Dear colleague,

Two PAW data sets can list different projectors and different partial waves and still define the same calculation. Below I derive a sufficient condition for this, and show why the dualisation schemes of Blöchl and Vanderbilt give one and the same transformation when they start from the same functions.

## Premises and notation

The index $i=1,\dots,n$ runs over the partial waves. For each $i$ there is an all-electron wave $|\phi_i\rangle$ and a smooth wave $|\tilde\phi_i\rangle$, equal outside the augmentation sphere. I collect kets in rows,

$$\Phi=(|\phi_1\rangle,\dots,|\phi_n\rangle),\quad \tilde\Phi=(|\tilde\phi_1\rangle,\dots,|\tilde\phi_n\rangle),\quad \tilde P=(|\tilde p_1\rangle,\dots,|\tilde p_n\rangle),$$

so that $\tilde P^\dagger$ is the column of bras $\langle\tilde p_i|$. The projectors are dual to the smooth waves, and they define $T$:

$$\tilde P^\dagger\tilde\Phi=1,\qquad T=1+(\Phi-\tilde\Phi)\tilde P^\dagger .$$

The operators acting on smooth wave functions are $S=T^\dagger T$ and $\tilde H=T^\dagger HT$, with $H$ a given Hermitian operator.

## Invariance

Take any invertible $n\times n$ matrix $M$ and set

$$\Phi'=\Phi M,\qquad \tilde\Phi'=\tilde\Phi M,\qquad \tilde P'=\tilde P(M^{-1})^\dagger .$$

The adjoint of the last relation is $\tilde P'^\dagger=M^{-1}\tilde P^\dagger$. Duality survives, because

$$\tilde P'^\dagger\tilde\Phi'=M^{-1}(\tilde P^\dagger\tilde\Phi)M=1 .$$

The transformation becomes

$$T'=1+(\Phi-\tilde\Phi)MM^{-1}\tilde P^\dagger=T .$$

Hence $S'=S$ and $\tilde H'=\tilde H$. If $H$ depends on the density built from the functions $T|\tilde\psi\rangle$, equal $T$ gives equal density for given $|\tilde\psi\rangle$ and occupations, and the conclusion stands.

The one-centre form of a correction is invariant too. For an operator $A$ it reads $\tilde P D\tilde P^\dagger$ with $D=\Phi^\dagger A\Phi-\tilde\Phi^\dagger A\tilde\Phi$, where the integrals are taken over the sphere. The new matrix is $D'=M^\dagger DM$, so

$$\tilde P'D'\tilde P'^\dagger=\tilde P(M^\dagger)^{-1}M^\dagger DMM^{-1}\tilde P^\dagger=\tilde PD\tilde P^\dagger .$$

The table $D$ changes; the operator does not.

## Vanderbilt's dualisation

Let $X=(|\chi_1\rangle,\dots,|\chi_n\rangle)$ be localised functions, and let

$$B=X^\dagger\tilde\Phi,\qquad B_{ij}=\langle\chi_i|\tilde\phi_j\rangle,\qquad \det B\neq0 .$$

The waves are kept and the projectors are obtained by inversion:

$$\tilde P_V^\dagger=B^{-1}X^\dagger,\qquad \tilde P_V^\dagger\tilde\Phi=B^{-1}B=1 .$$

## Blöchl's dualisation

Here projectors and waves are built in turn. I scale the projectors and leave the leading coefficient of each wave at 1. For $i=1,2,\dots,n$, with sums over the earlier indices $j<i$:

1. Compute $U_{ji}=\langle\tilde p'_j|\tilde\phi_i\rangle$ and set
$$|\tilde\phi'_i\rangle=|\tilde\phi_i\rangle-\sum_{j<i}|\tilde\phi'_j\rangle U_{ji},\qquad |\phi'_i\rangle=|\phi_i\rangle-\sum_{j<i}|\phi'_j\rangle U_{ji}.$$
2. Compute $L_{ij}=\langle\chi_i|\tilde\phi'_j\rangle$ for $j\le i$ and, if $L_{ii}\ne0$, set
$$\langle\tilde p'_i|=\frac{1}{L_{ii}}\Big(\langle\chi_i|-\sum_{j<i}L_{ij}\langle\tilde p'_j|\Big).$$

Both kinds of wave receive the same coefficients $U_{ji}$.

**Duality, by induction.** Suppose $\langle\tilde p'_j|\tilde\phi'_k\rangle=\delta_{jk}$ for $j,k<i$. Step 1 gives $\langle\tilde p'_j|\tilde\phi'_i\rangle=U_{ji}-U_{ji}=0$ for $j<i$. Step 2 gives $\langle\tilde p'_i|\tilde\phi'_k\rangle=(L_{ik}-L_{ik})/L_{ii}=0$ for $k<i$, and $\langle\tilde p'_i|\tilde\phi'_i\rangle=L_{ii}/L_{ii}=1$. For $i=1$ the sums are empty and the last equation is the whole claim.

**Factorisation.** Put $U_{ii}=1$ and set the undefined entries of $L$ and $U$ to zero. Then $L$ is lower triangular, $U$ is upper triangular, and the two steps, solved for the original functions, read

$$\tilde\Phi=\tilde\Phi'U,\qquad \Phi=\Phi'U,\qquad X^\dagger=L\tilde P_B^\dagger .$$

Here $\tilde P_B$ is the row of the $|\tilde p'_i\rangle$. Therefore

$$B=X^\dagger\tilde\Phi=L(\tilde P_B^\dagger\tilde\Phi')U=LU .$$

The procedure is the LU factorisation of $B$.

**When it runs.** Let $B_k$ be the upper left $k\times k$ block of $B$, with $\det B_0=1$. Triangularity gives $\det B_k=L_{11}\cdots L_{kk}$, so $L_{kk}=\det B_k/\det B_{k-1}$. The procedure reaches its end if and only if every $\det B_k$ is nonzero. This is more than $\det B\ne0$.

## Equivalence

From $B=LU$ follows $L^{-1}=UB^{-1}$, and hence

$$\tilde P_B^\dagger=L^{-1}X^\dagger=UB^{-1}X^\dagger=U\tilde P_V^\dagger .$$

Together with $\Phi'=\Phi U^{-1}$ and $\tilde\Phi'=\tilde\Phi U^{-1}$, this is the change of basis above with $M=U^{-1}$. So $T_B=T_V$, and $S$ and $\tilde H$ agree as well.

If a pivot $L_{kk}$ vanishes although $\det B\neq0$, reorder the $\chi_i$. For an invertible matrix, a row order with nonzero pivots exists by the theorem on LU factorisation with pivoting. The reordering does no harm: for any invertible $A$, replacing $X$ by $XA$ turns $B$ into $A^\dagger B$, and

$$(A^\dagger B)^{-1}(XA)^\dagger=B^{-1}(A^\dagger)^{-1}A^\dagger X^\dagger=B^{-1}X^\dagger .$$

If two data sets give different $T$, the cause therefore lies in the chosen $\phi_i$, $\tilde\phi_i$ and $\chi_i$, and not in the dualisation.

## Illustration: N 2p with two projectors in N₂

This is a model of the molecule in Hartree atomic units, with lengths in bohr. The assumed parameters are an effective charge $Z=$ 4, a sphere radius $r_c=$ 1, a bond length $d=$ 2.2 and a Gaussian exponent $\zeta=$ 0.8. Since $2r_c<d$, the two spheres are disjoint.

Write each p function as $u(r)/r$ times the real harmonic $Y_x=\sqrt{3/4\pi}\,x/r$; inner products are then integrals $\int u\,w\,dr$. In the potential $-Z/r$, regular waves at the energies $-Z^2/8$ and $0$ are

$$u_1=r^2e^{-Zr/2},\qquad u_2=\sqrt r\,J_3(\sqrt{8Zr}).$$

With $g_i(s)=u_i(\sqrt s)/s$, the smooth waves inside the sphere are

$$\tilde u_i=r^2\sum_{n=0}^{2}\frac{g_i^{(n)}(r_c^2)}{n!}(r^2-r_c^2)^n ,$$

which match $u_i$ at $r_c$ in value and in the first two derivatives. For the localised functions I assume $\chi_1=r^2(1-r^2/r_c^2)^2$ and $\chi_2=\chi_1r^2/r_c^2$ inside the sphere, and zero outside.

The smooth orbital is a π combination with both nuclei on the $z$ axis,

$$\tilde\psi=\sqrt{\tfrac{3}{4\pi}}\;x\,\big(e^{-\zeta r_A^2}+e^{-\zeta r_B^2}\big).$$

Its $Y_x$ component about atom A follows from the angular integral $\tfrac34\int_{-1}^1(1-\mu^2)e^{k\mu}d\mu=3(k\cosh k-\sinh k)/k^3$ with $k=2\zeta dr$:

$$u_\psi=r^2e^{-\zeta r^2}\Big[1+3e^{-\zeta d^2}\,\frac{k\cosh k-\sinh k}{k^3}\Big].$$

The $Y_y$ and $Y_z$ components vanish because $\tilde\psi$ is odd in $x$. The integrals give these matrix elements:

| Element | 11 | 12 | 21 | 22 |
|---|---|---|---|---|
| $B$ | 0.006177 | 0.01711 | 0.002572 | 0.006755 |
| $L$ | 0.006177 | 0 | 0.002572 | −3.696 × 10⁻⁴ |
| $U$ | 1 | 2.770 | 0 | 1 |

With $c_i=\langle\tilde p_i|\tilde\psi\rangle$, the correction near atom A is $\Delta u=\sum_ic_i(u_i-\tilde u_i)$. The two atoms contribute equally by reflection, so the fractional change of the norm is

$$\delta=\frac{\langle\tilde\psi|S-1|\tilde\psi\rangle}{\langle\tilde\psi|\tilde\psi\rangle}=\frac{2}{N}\int_0^{r_c}\big(2u_\psi\Delta u+\Delta u^2\big)dr,$$

$$N=\frac{3}{8\pi\zeta}\Big(\frac{\pi}{2\zeta}\Big)^{3/2}\big(1+e^{-\zeta d^2/2}\big).$$

Each column below uses its own projectors and its own waves:

| Quantity | Vanderbilt | Blöchl |
|---|---|---|
| $c_1$ | 4.299 | 2.993 |
| $c_2$ | −0.4716 | −0.4716 |
| $\Delta u(r_c/2)$ | 0.04143 | 0.04143 |
| $\delta$ | 0.03543 | 0.03543 |

The coefficients obey $c'=Uc$: $c_1$ changes by $U_{12}c_2$ and $c_2$ stays. The correction and the norm, which for the given $\tilde\psi$ depend on the projectors and waves only through $T$, agree between the columns.

Vanderbilt's and Blöchl's separate terms of $\Delta u$, each a coefficient times the difference of its own two waves, are compared here with their common sum inside the sphere, for $Z=$ 4, $r_c=$ 1, $d=$ 2.2 and $\zeta=$ 0.8. The terms differ between the schemes: Vanderbilt's first term is larger, and his second cancels more of it. Both pairs add up to the same $\Delta u$.

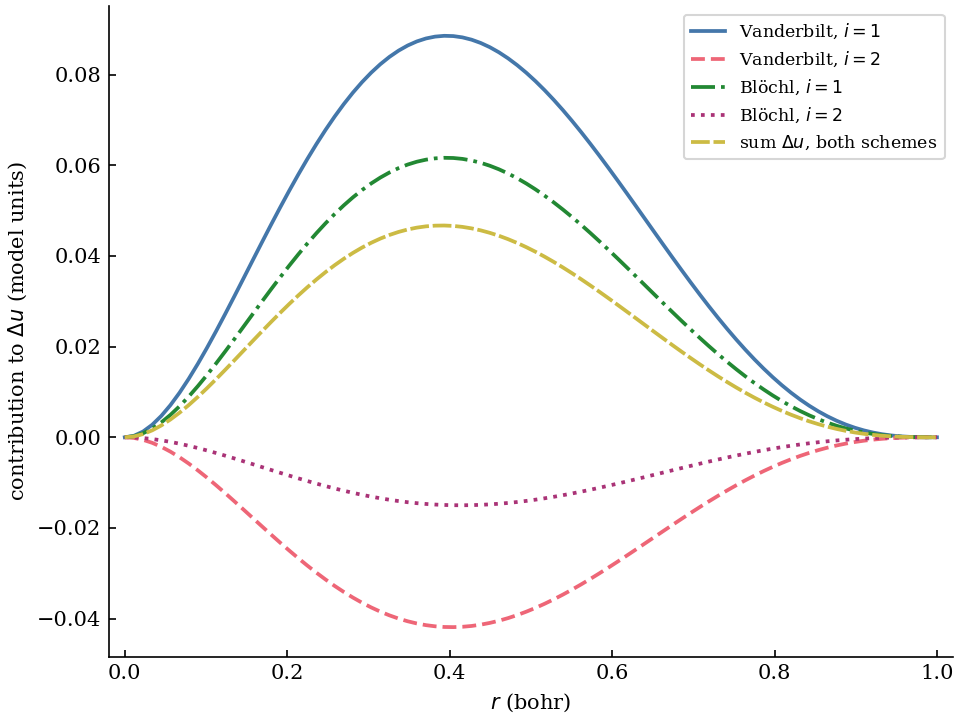

